Through-hole plating: how the mouth-to-centre current ratio responds to a change

THE QUESTION

A glass interposer is 0.4 mm thick and has cylindrical holes of 60 µm diameter, open at both ends. Metal is plated onto the hole wall at an average current density of 10 mA/cm². The model electrolyte has an assumed conductivity κ = 5 S/m, and the deposition reaction has an assumed Tafel slope b = 50 mV per e-fold of current.

Let ρ = i_mouth/i_centre be the ratio of the wall current densities at the mouth and halfway through the hole. One condition is changed at a time, always from the same starting point. Does ρ rise or fall, and how far?

Case 1. The average current density is doubled.
Case 2. The conductivity is doubled.
Case 3. The Tafel slope b is doubled.
Case 4. The glass is half as thick, at the same average current density.
Case 5. The hole diameter is halved, (a) at the same average current density, (b) at the same total current per hole.
Case 6. One mouth is closed by an insulating film, at the same average current density on the wall.
Case 7. The exchange current density i₀ is lowered by a factor of ten, (a) at the same average current density, (b) at the same potential difference between wall and solution at the mouths.

Try to answer each case before reading on. Cases 5 and 7 show that the answer depends on what is held fixed.

PREMISES AND CONVENTIONS

The hole has radius a and length L, the glass thickness. The coordinate x runs along the axis from the centre, so the mouths lie at x = ±L/2. The current density i is counted positive when current passes from solution into the wall, which is the direction of deposition. Averages are taken over the wall inside the hole. Angles are in radians.

• The solution potential φ depends on x alone, and both mouths are at the same φ.
• Reactant depletion is neglected, and κ is uniform.
• The metal on the wall is at one potential V, and the deposit is thin enough to leave a unchanged.
• Deposition follows the Tafel law i = i₀ exp(−η/b), with η = V − φ − E, where the equilibrium potential E, i₀ and b are uniform. The reverse reaction is neglected.

Since V and E are uniform, i is proportional to exp(φ/b). A higher solution potential means faster deposition.

FROM CHARGE BALANCE TO THE RATIO

The axial current density in the solution is −κ dφ/dx. What a slice of length dx loses from its axial current enters the wall:

κ πa² (d²φ/dx²) dx = 2πa i dx, hence d²φ/dx² = 2i/(κa).

Write i_c and φ_c for the values at the centre, and u = (φ − φ_c)/b. Then i = i_c exp(u), and

d²u/dx² = [2i_c/(κab)] exp(u), with u = 0 and du/dx = 0 at x = 0.

The second condition follows from the symmetry of the two mouths. The solution is

u = −2 ln cos(kx), with k² = i_c/(κab).

To check it, differentiate twice: du/dx = 2k tan(kx) and d²u/dx² = 2k²/cos²(kx) = 2k² exp(u). The current density is therefore i = i_c/cos²(kx). With θ = kL/2, the mouth has

ρ = i_mouth/i_centre = 1/cos²θ.

The current density is finite throughout the hole, so 0 < θ < π/2. Averaging i from the centre to a mouth gives i_avg = i_c tan θ/θ. Since θ² = i_c L²/(4κab), it follows that

θ tan θ = Λ, with Λ = i_avg L²/(4κab).

The left side rises from 0 without bound as θ goes from 0 to π/2, so each positive Λ gives one θ and one ρ.

Λ has a direct meaning. If the wall current were uniform, integrating d²φ/dx² = 2i_avg/(κa) twice would give a potential difference i_avg L²/(4κa) between mouth and centre. Λ is this ohmic difference divided by b.

THREE RULES FOR REASONING

Rule 1, the sign. Both Λ and ρ rise with θ. Whatever raises Λ raises ρ.

Rule 2, the size. For every Λ > 0,

1 + Λ < ρ < exp(Λ).

The lower bound follows from tan θ > θ, because ρ − 1 = tan²θ > θ tan θ = Λ. For the upper bound, consider Λ − ln ρ, which is zero at θ = 0. Its derivative with respect to θ is (θ − sin θ cos θ)/cos²θ. This is positive, because sin θ cos θ = ½ sin 2θ < θ. Hence ln ρ < Λ.

Rule 3, the curvature. The excess ρ − 1 obeys (ρ − 1)/Λ = tan θ/θ, which rises with θ. Doubling Λ therefore more than doubles the excess, and halving Λ cuts the excess to less than half.

THE STARTING POINT

The inputs give Λ = 0.5333. Rule 2 places ρ between 1.533 and 1.705. Solving θ tan θ = Λ gives θ = 0.6713 and ρ = 1.631. The centre receives 0.845 of the average current density.

PREDICTION BY REASONING

Case 1. Twice the current gives twice the ohmic difference, while b stays the same. Λ doubles and ρ rises, to a value between 2.067 and 2.906.

Case 2. Twice the conductivity halves the ohmic difference. Λ halves and ρ falls, to a value between 1.267 and 1.306.

Case 3. With a larger b, the same potential difference produces a smaller ratio of currents. Λ halves again, so ρ falls exactly as in case 2.

Case 4. Half the thickness acts twice: each half of the hole carries less current in total, and that current has a shorter way to go. Λ falls to one quarter, and ρ falls to between 1.133 and 1.143.

Case 5a. Halving the radius halves the wall area that must be supplied, but it cuts the cross-section for the axial current to one quarter. Λ doubles, and ρ rises as in case 1.

Case 5b. The same total current now falls on half the wall area, so i_avg doubles as well. Λ rises fourfold, and ρ lies between 3.133 and 8.443.

Case 6. No axial current passes the insulating film, so dφ/dx = 0 there. That is the condition which held at the centre of the open hole. The closed hole of length L is thus one half of an open hole of length 2L, and its closed end takes the place of the centre. Λ rises fourfold, and ρ, now the ratio of mouth to closed end, is the same as in case 5b.

Case 7a. i₀ does not appear in Λ. At fixed average current density ρ stays the same. The Tafel law is satisfied by a shift of η by −b ln 10, which is 115 mV in magnitude and equal at every point of the wall.

Case 7b. With η fixed at the mouths, i_mouth falls by a factor of ten. The suitable group is now

M = i_mouth L²/(4κab) = θ²/cos²θ,

which rises with θ. It falls from 0.7351 to 0.07351, so θ and ρ fall. The ratio i_avg/i_mouth = Λ/M = sin 2θ/(2θ) is below 1 and rises as θ falls. The average current density therefore falls by a factor of less than ten. The new Λ lies between one tenth of the old Λ and the new M, and Rule 2 then places ρ between 1.053 and 1.076.

PREDICTION BY CALCULATION

For cases 1 to 6 the equation θ tan θ = Λ is solved with the new Λ. For case 7b the equation θ²/cos²θ = M is solved with the new M, and Λ follows from θ. In case 6, i_c is the current density at the closed end.

Case | Λ | θ | ρ | i_c/i_avg
Start | 0.5333 | 0.6713 | 1.631 | 0.845
1 | 1.067 | 0.8806 | 2.467 | 0.727
2 | 0.2667 | 0.4945 | 1.291 | 0.917
3 | 0.2667 | 0.4945 | 1.291 | 0.917
4 | 0.1333 | 0.3572 | 1.139 | 0.957
5a | 1.067 | 0.8806 | 2.467 | 0.727
5b | 2.133 | 1.096 | 4.788 | 0.563
6 | 2.133 | 1.096 | 4.788 | 0.563
7a | 0.5333 | 0.6713 | 1.631 | 0.845
7b | 0.07020 | 0.2619 | 1.072 | 0.977

Every calculated ρ lies within the bounds found by reasoning.

The two bounds of Rule 2 spread apart as Λ rises, with ρ always between them. The curves show ρ from θ tan θ = Λ and both bounds as functions of Λ alone, so no other parameter has to be fixed. The gap between the bounds is 0.84 at the Λ of cases 1 and 5a, and 5.3 at that of cases 5b and 6.

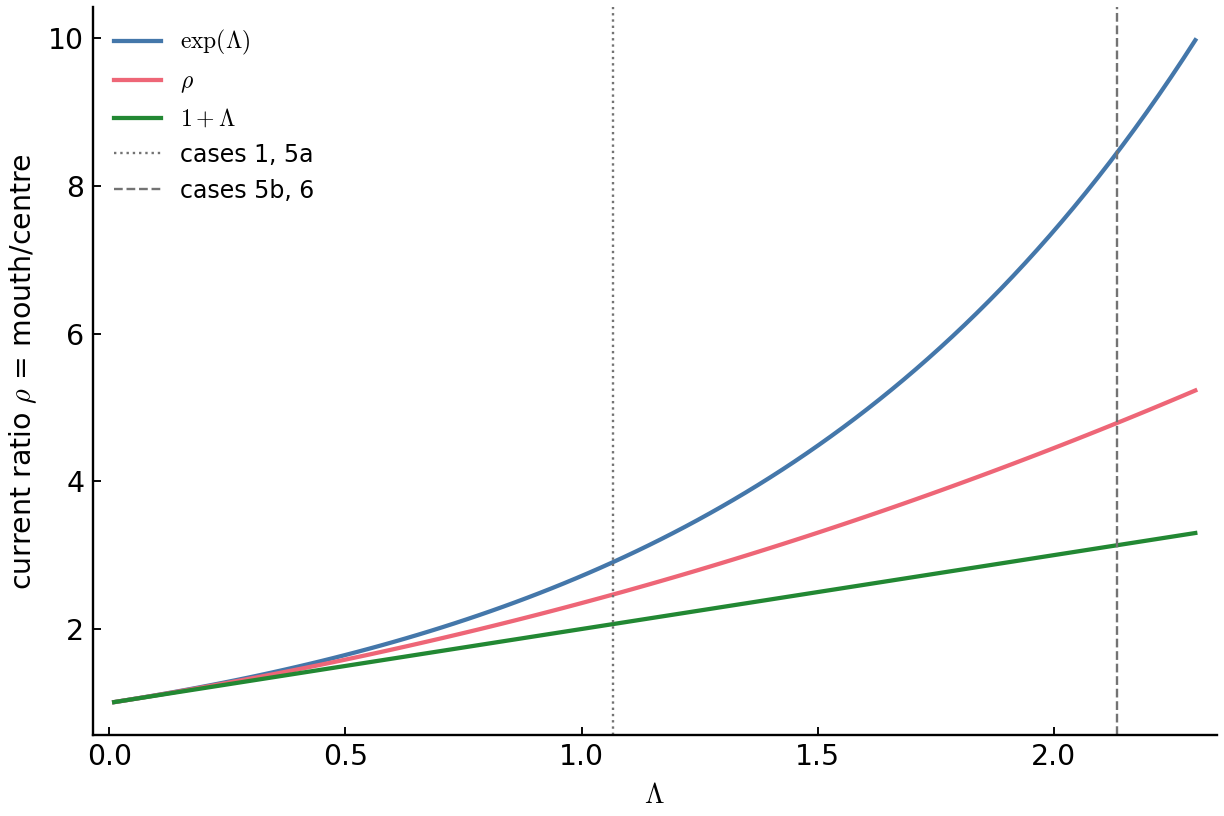

WHAT THE NUMBERS SHOW

Doubling the current (case 1) multiplies the excess ρ − 1 by 2.32. Doubling the conductivity (case 2) divides it by 2.17. Both factors exceed 2, as Rule 3 requires.

Cases 2 and 3 share one ρ but not one potential difference. Between mouth and centre the solution potential differs by b ln ρ. This is 24.5 mV at the start, 12.8 mV in case 2 and 25.5 mV in case 3. Doubling b makes the current more even although the potential difference in the solution rises slightly. The gain comes from the weaker response of the reaction to that difference.

In case 7b the average current density falls from 10 to 1.32 mA/cm². The more even current is thus obtained at a lower deposition rate. Case 7a shows that lowering i₀ leaves the distribution unchanged when the average rate is restored.

The same group Λ tells how to compensate a change. To keep the starting ρ:

• After the diameter is halved at fixed average current density, the glass thickness must be divided by √2, to 0.283 mm.
• After the diameter is halved at fixed total current per hole, that total current must be cut to one quarter. The average current density is then 5.00 mA/cm², half the starting value.
• After one mouth is closed, the average current density must be cut to one quarter, 2.50 mA/cm².

In each of these cases i_avg L²/(4κab), with 2L in place of L for the closed hole, returns to its starting value, and ρ returns with it.